# Position and depth of the resistance minimum: margin comments

## The line under comment

$$R(T)=aT^5+cR_0-cR_1\ln\frac{T}{T_0}\tag{1}$$

**On the three terms.** $R$ is a resistivity, $c$ the atomic fraction of magnetic impurities and $T_0$ a reference temperature. Two premises are built into the sum. The phonon and impurity resistivities add (Matthiessen's rule), and the impurities scatter independently, so that their part is linear in $c$. The term $aT^5$ is the low-temperature form of the phonon resistivity $R_{\rm ph}$ of the pure host.

**On the sign of the logarithm.** Write the exchange as $J\,\mathbf S\cdot\mathbf s$, where $\mathbf S$ is the impurity spin, $\mathbf s$ the conduction-electron spin at its site, and $J>0$ is antiferromagnetic. Let $g$ be $J$ times the density of states per site and spin. For $g\ll1$, one-loop scaling with the band cutoff $D$ gives $dg/d\ln D=-g^2$. Stopping the flow at $D=k_BT$, with $g=g_0$ at $T_0$, gives

$$g(T)=\frac{g_0}{1+g_0\ln(T/T_0)}.$$

Take the impurity resistivity to be the Born result with this running coupling, $cR_0(g/g_0)^2$. To first order in $g_0\ln(T/T_0)$ it equals the last two terms of (1), with $R_1=2g_0R_0>0$. This first-order form defines the impurity term from here on.

**On the numbers.** The setting is Cu with 0.05, 0.1 and 0.2 atomic percent Fe. The Debye temperature of Cu is $\Theta$ = 343 K (compiled value, listed by Wikipedia). The other parameters are assumed, so the results belong to a model alloy:

- $R_0$ = 1000 nΩ m and $g_0$ = 0.05 are assumed at $T_0$ = 10 K, which gives $R_1$ = 100 nΩ m.
- The pure host has an assumed phonon resistivity $R_{\rm cal}$ = 20 nΩ m at the calibration temperature $T_{\rm cal}$ = 300 K.

The depth $\Delta$ of the minimum is defined as the resistivity at $T_L$ = 2 K minus the resistivity at the minimum.

## A wrong attempt

**The following three lines reach a wrong answer.** They are written for $c$ = 0.1 percent, and the subscript w marks their results.

**W1.** The phonon resistivity is $aT^5$ and is known at one temperature, so

$$a_{\rm w}=\frac{R_{\rm cal}}{T_{\rm cal}^5}.$$

This is 8.23 × 10⁻¹² nΩ m K⁻⁵.

**W2.** The derivative of (1) vanishes where $5a_{\rm w}T^4=cR_1/T$, so

$$T_{\rm w}=\left(\frac{cR_1}{5a_{\rm w}}\right)^{1/5}.$$

This puts the minimum at 75.4 K (wrong).

**W3.** Subtracting (1) at $T_{\rm w}$ from (1) at $T_L$ gives

$$\Delta_{\rm w}=cR_1\ln\frac{T_{\rm w}}{T_L}-a_{\rm w}\left(T_{\rm w}^5-T_L^5\right).$$

This makes the depth 0.343 nΩ m (wrong).

## The symptom

**On the missing scale.** The attempt nowhere uses $\Theta$, although the fifth-power law is a limit for $T\ll\Theta$. Its answer lies at $T_{\rm w}/\Theta$ = 0.22, and its calibration at $T_{\rm cal}/\Theta$ = 0.87. Both are above a tenth, so the answer has to be checked against a phonon term that covers these temperatures.

**On the phonon term to check against.** The model takes the Bloch–Grüneisen law, whose premises are a Debye spectrum, phonons in equilibrium and normal scattering of free electrons. Its characteristic temperature is assumed equal to $\Theta$. With $x=\Theta/T$,

$$R_{\rm ph}=\frac{A}{x^5}\,G(x),\qquad G(x)=\int_0^x z^5K(z)\,dz,\qquad K(z)=\frac{1}{4\sinh^2(z/2)}.\tag{2}$$

Here $z$ is a phonon energy in units of $k_BT$. The condition $R_{\rm ph}(T_{\rm cal})=R_{\rm cal}$ fixes $A$ = 98.3 nΩ m. Since $T\,d/dT=-x\,d/dx$, the slope is

$$T\frac{dR_{\rm ph}}{dT}=\frac{A}{x^5}\left[5G(x)-x^6K(x)\right].\tag{3}$$

**On the slope at the supposed minimum.** At a minimum, (3) must cancel the impurity slope $T\,dR/dT=-cR_1$. At $T_{\rm w}$ it is instead 54 times $cR_1$, so the resistivity is rising there.

**On the height of the supposed minimum.** Line W2 implies a phonon resistivity $cR_1/5$ = 0.020 nΩ m at $T_{\rm w}$, whereas (2) gives 2.05 nΩ m. With (2), the total resistivity at $T_{\rm w}$ exceeds that at $T_L$ by 1.69 nΩ m. The supposed bottom of the curve lies above the point from which its depth was measured.

**On a check that misses the error.** Going from the lowest to the highest concentration multiplies $T_{\rm w}$ by 1.32, which is $4^{1/5}$. Any constant $a$ cancels from this ratio. Finding the $c^{1/5}$ law therefore says nothing about whether $a$ is right.

## The faulty line

**On W1.** The fault is the use of $aT^5$ at $T_{\rm cal}$. Lines W2 and W3 are correct algebra on (1), carried out with the coefficient that W1 supplies.

**On where the fifth power comes from.** Equation (2) becomes a fifth power when the upper limit of the integral can be moved to infinity. Expanding $K(z)=\sum_{j\ge1}je^{-jz}$ and integrating term by term gives

$$G(\infty)=\sum_{j=1}^{\infty}j\,\frac{5!}{j^6}=120\,\zeta(5),$$

which is 124.4. Equation (2) can then be rewritten without approximation as

$$R_{\rm ph}=aT^5f(x),\qquad a=\frac{120\,\zeta(5)\,A}{\Theta^5},\qquad f(x)=\frac{G(x)}{G(\infty)}.\tag{4}$$

The integrand is positive, so $0<f<1$. Line W1 sets $f=1$ and thereby counts phonons above the Debye cutoff, which the model does not contain. In the opposite limit $x\to0$, $K\to1/z^2$ gives $G\to x^4/4$ and $R_{\rm ph}\to AT/4\Theta$, a first power of $T$.

**On why the limit is as low as a tenth.** Because $K'=-K\coth(z/2)$, the weight $z^5K(z)$ peaks where $z\coth(z/2)=5$, at $z$ = 4.93. The cutoff $x$ has to lie well beyond this peak for $f$ to be near one. At $T=\Theta/5$ it still passes almost through the peak.

The minimum depends on the slope, so a second factor is needed. Equation (3) reads

$$T\frac{dR_{\rm ph}}{dT}=5aT^5s(x),\qquad s(x)=f(x)-\frac{x^6K(x)}{5G(\infty)}.\tag{5}$$

Thus $s<f<1$: the fifth-power law overstates the slope by more than it overstates the value. The local exponent is $n=d\ln R_{\rm ph}/d\ln T=5s/f$.

| $T/\Theta$ | $f$ | $s$ | $n$ | $f^{-1/5}$ |
|---|---|---|---|---|
| 1/15 | 0.997 | 0.992 | 4.97 | 1.001 |
| 1/10 | 0.935 | 0.862 | 4.61 | 1.013 |
| 1/5 | 0.404 | 0.232 | 2.88 | 1.199 |
| 1/2 | 0.0260 | 0.00733 | 1.41 | 2.076 |
| 0.875 (calibration) | 0.00320 | 7.30 × 10⁻⁴ | 1.14 | 3.156 |

At $\Theta/10$ the value falls short of the fifth-power law by 6.5 percent and the slope by 14 percent. At the calibration point the local exponent is 1.14, where W1 took it to be 5.

## The mended derivation

**On the coefficient.** Evaluate (4) at the calibration point and write $f_{\rm cal}=f(\Theta/T_{\rm cal})$:

$$a=\frac{R_{\rm cal}}{T_{\rm cal}^5\,f_{\rm cal}}.\tag{6}$$

This gives $a$ = 2.58 × 10⁻⁹ nΩ m K⁻⁵.

**On the position.** With (5), the total slope vanishes where

$$5aT^5\,s(\Theta/T)=cR_1.\tag{7}$$

The constant $cR_0$ and the reference temperature $T_0$ have dropped out on differentiation. Suppose that the minimum lies low enough to set $s=1$. Then

$$T_{\min}=\left(\frac{cR_1}{5a}\right)^{1/5}\propto c^{1/5}.\tag{8}$$

The second derivative of (1) there is $20aT_{\min}^3+cR_1/T_{\min}^2=5cR_1/T_{\min}^2>0$, so the point is a minimum.

**On checking the supposition.** For the three concentrations (8) gives 20.8, 23.9 and 27.4 K. All lie below $\Theta/10$ = 34.3 K. The fifth-power law is now being used at the minimum, below $\Theta/10$, and the full law (2) connects that range to the calibration point.

The full phonon resistivity (2), plotted against temperature on logarithmic axes for $\Theta$ = 343 K, follows $aT^5$ at low temperature and then bends over toward a first power of $T$. The wrong line $a_{\rm w}T^5$ meets it only at the calibration point, $R_{\rm cal}$ = 20 nΩ m at 300 K, and runs parallel to $aT^5$ but lower by a factor of 313. Each straight line puts the minimum where it reaches the level $cR_1/5$, drawn for $c$ = 0.1 percent: the mended one at $T_{\min}$ = 23.9 K, where it nearly coincides with (2), and the wrong one at $T_{\rm w}$ = 75.4 K, where it lies far below (2).

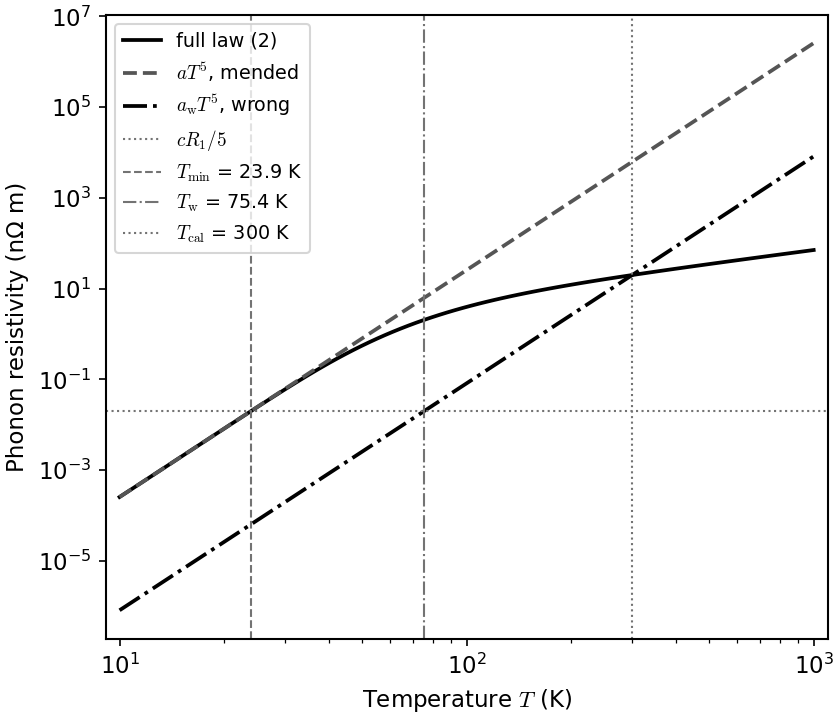

**On the depth.** Equation (8) says that the phonon term at the minimum is $aT_{\min}^5=cR_1/5$. Subtracting (1) at $T_{\min}$ from (1) at $T$ therefore gives

$$R(T)-R(T_{\min})=cR_1\left[\ln\frac{T_{\min}}{T}-\frac15+\frac15\left(\frac{T}{T_{\min}}\right)^5\right].\tag{9}$$

The depth $\Delta$ is this expression at $T=T_L$. The logarithm is the gain in impurity resistivity on cooling. The other two terms are the phonon resistivity lost on the way, which tends to $cR_1/5$ for $T\ll T_{\min}$. At $c$ = 0.1 percent the logarithm alone would overstate the depth by 8.8 percent.

**On "nearly proportional to $c$".** The prefactor of (9) is linear in $c$, but the bracket grows with $c$ through $T_{\min}$. Write $\Delta=cR_1\ln(T_{\min}/T_L)-cR_1/5+aT_L^5$ and use $d\ln T_{\min}/d\ln c=1/5$. The two terms containing $1/5$ cancel in the derivative, leaving

$$c\,\frac{d\Delta}{dc}=cR_1\ln\frac{T_{\min}}{T_L}.\tag{10}$$

Dividing by $\Delta$ gives the local exponent $d\ln\Delta/d\ln c$, which is 1.09 at the middle concentration. Over the fourfold range of $c$ the depth grows by a factor of 4.52.

**On keeping the full phonon term.** Solving (7) numerically, without setting $s=1$, gives a minimum at a temperature $T_{\rm BG}$. It obeys $T_{\rm BG}=T_{\min}\,s(\Theta/T_{\rm BG})^{-1/5}$, and so lies above $T_{\min}$ because $s<1$. The corresponding depth is

$$\Delta_{\rm BG}=cR_1\ln\frac{T_{\rm BG}}{T_L}-R_{\rm ph}(T_{\rm BG})+R_{\rm ph}(T_L).\tag{11}$$

## The size of the error

**On the position.** Comparing W1 with (6) gives $a_{\rm w}=af_{\rm cal}$, so the attempt makes the coefficient too small by a factor of 313. The fifth root reduces this to

$$\frac{T_{\rm w}}{T_{\min}}=f_{\rm cal}^{-1/5},\tag{12}$$

which is 3.16. This factor depends on $T_{\rm cal}/\Theta$ and is independent of $c$, $R_1$ and $R_{\rm cal}$. The last column of the table above is therefore the factor by which W1 would misplace the minimum if the calibration were made at the temperature of that row. At $\Theta/10$ the error would be 1.3 percent, and at $\Theta/5$ it would be 20 percent.

**On the depth.** Line W3 has the form (9) with $T_{\rm w}$ in place of $T_{\min}$. Using (12),

$$\Delta_{\rm w}-\Delta=\frac{cR_1}{5}\left[\ln\frac{1}{f_{\rm cal}}-(1-f_{\rm cal})\left(\frac{T_L}{T_{\min}}\right)^5\right].\tag{13}$$

At the middle concentration this is 1.15 times $cR_1$. The wrong coefficient enters the depth through a logarithm, and in this setting the relative error of the depth is smaller than that of the position.

| Fe content (atomic percent) | 0.05 | 0.1 | 0.2 |
|---|---|---|---|
| $T_{\rm w}$, wrong (K) | 65.6 | 75.4 | 86.6 |
| $T_{\min}$ from (8) (K) | 20.79 | 23.88 | 27.43 |
| $T_{\rm BG}$ from (7) (K) | 20.80 | 23.94 | 27.65 |
| $\Delta_{\rm w}$, wrong (nΩ m) | 0.165 | 0.343 | 0.714 |
| $\Delta$ from (9) (nΩ m) | 0.1071 | 0.2280 | 0.4837 |
| $\Delta_{\rm BG}$ from (11) (nΩ m) | 0.1071 | 0.2281 | 0.4843 |
| $\Delta_{\rm w}/\Delta-1$ (percent) | 54 | 50 | 48 |

**On what remains after the repair.** Among the three alloys, the closed forms differ most from the full solution at the highest concentration. There $T_{\rm BG}$ exceeds $T_{\min}$ by 0.80 percent, and $\Delta_{\rm BG}$ exceeds $\Delta$ by 0.12 percent. Between the lowest and the highest concentration, the mean slope of $\ln T_{\rm BG}$ against $\ln c$ is 0.205, compared with $1/5$ from (8).

**On the range of the result.** Equations (8) and (9) rest on additive resistivities, independent impurities, first order in $g_0\ln(T/T_0)$, and $f$ and $s$ close to one at the minimum. The magnitude of $g_0\ln(T/T_0)$ is at most 0.11 between $T_L$ and the highest $T_{\rm w}$ in the table. If the last premise is expressed as $T_{\min}\le\Theta/10$, then (8) turns it into a bound on the concentration,

$$c\le c_*=\frac{5a}{R_1}\left(\frac{\Theta}{10}\right)^5.$$

For the model alloy $c_*$ is 0.61 percent, and at that concentration $T_{\rm BG}$ exceeds $T_{\min}$ by 3.6 percent. Above $c_*$, equation (8) would itself use the fifth-power law beyond a tenth of the Debye temperature, even with the correct $a$, and the position and depth follow from (7) and (11) instead.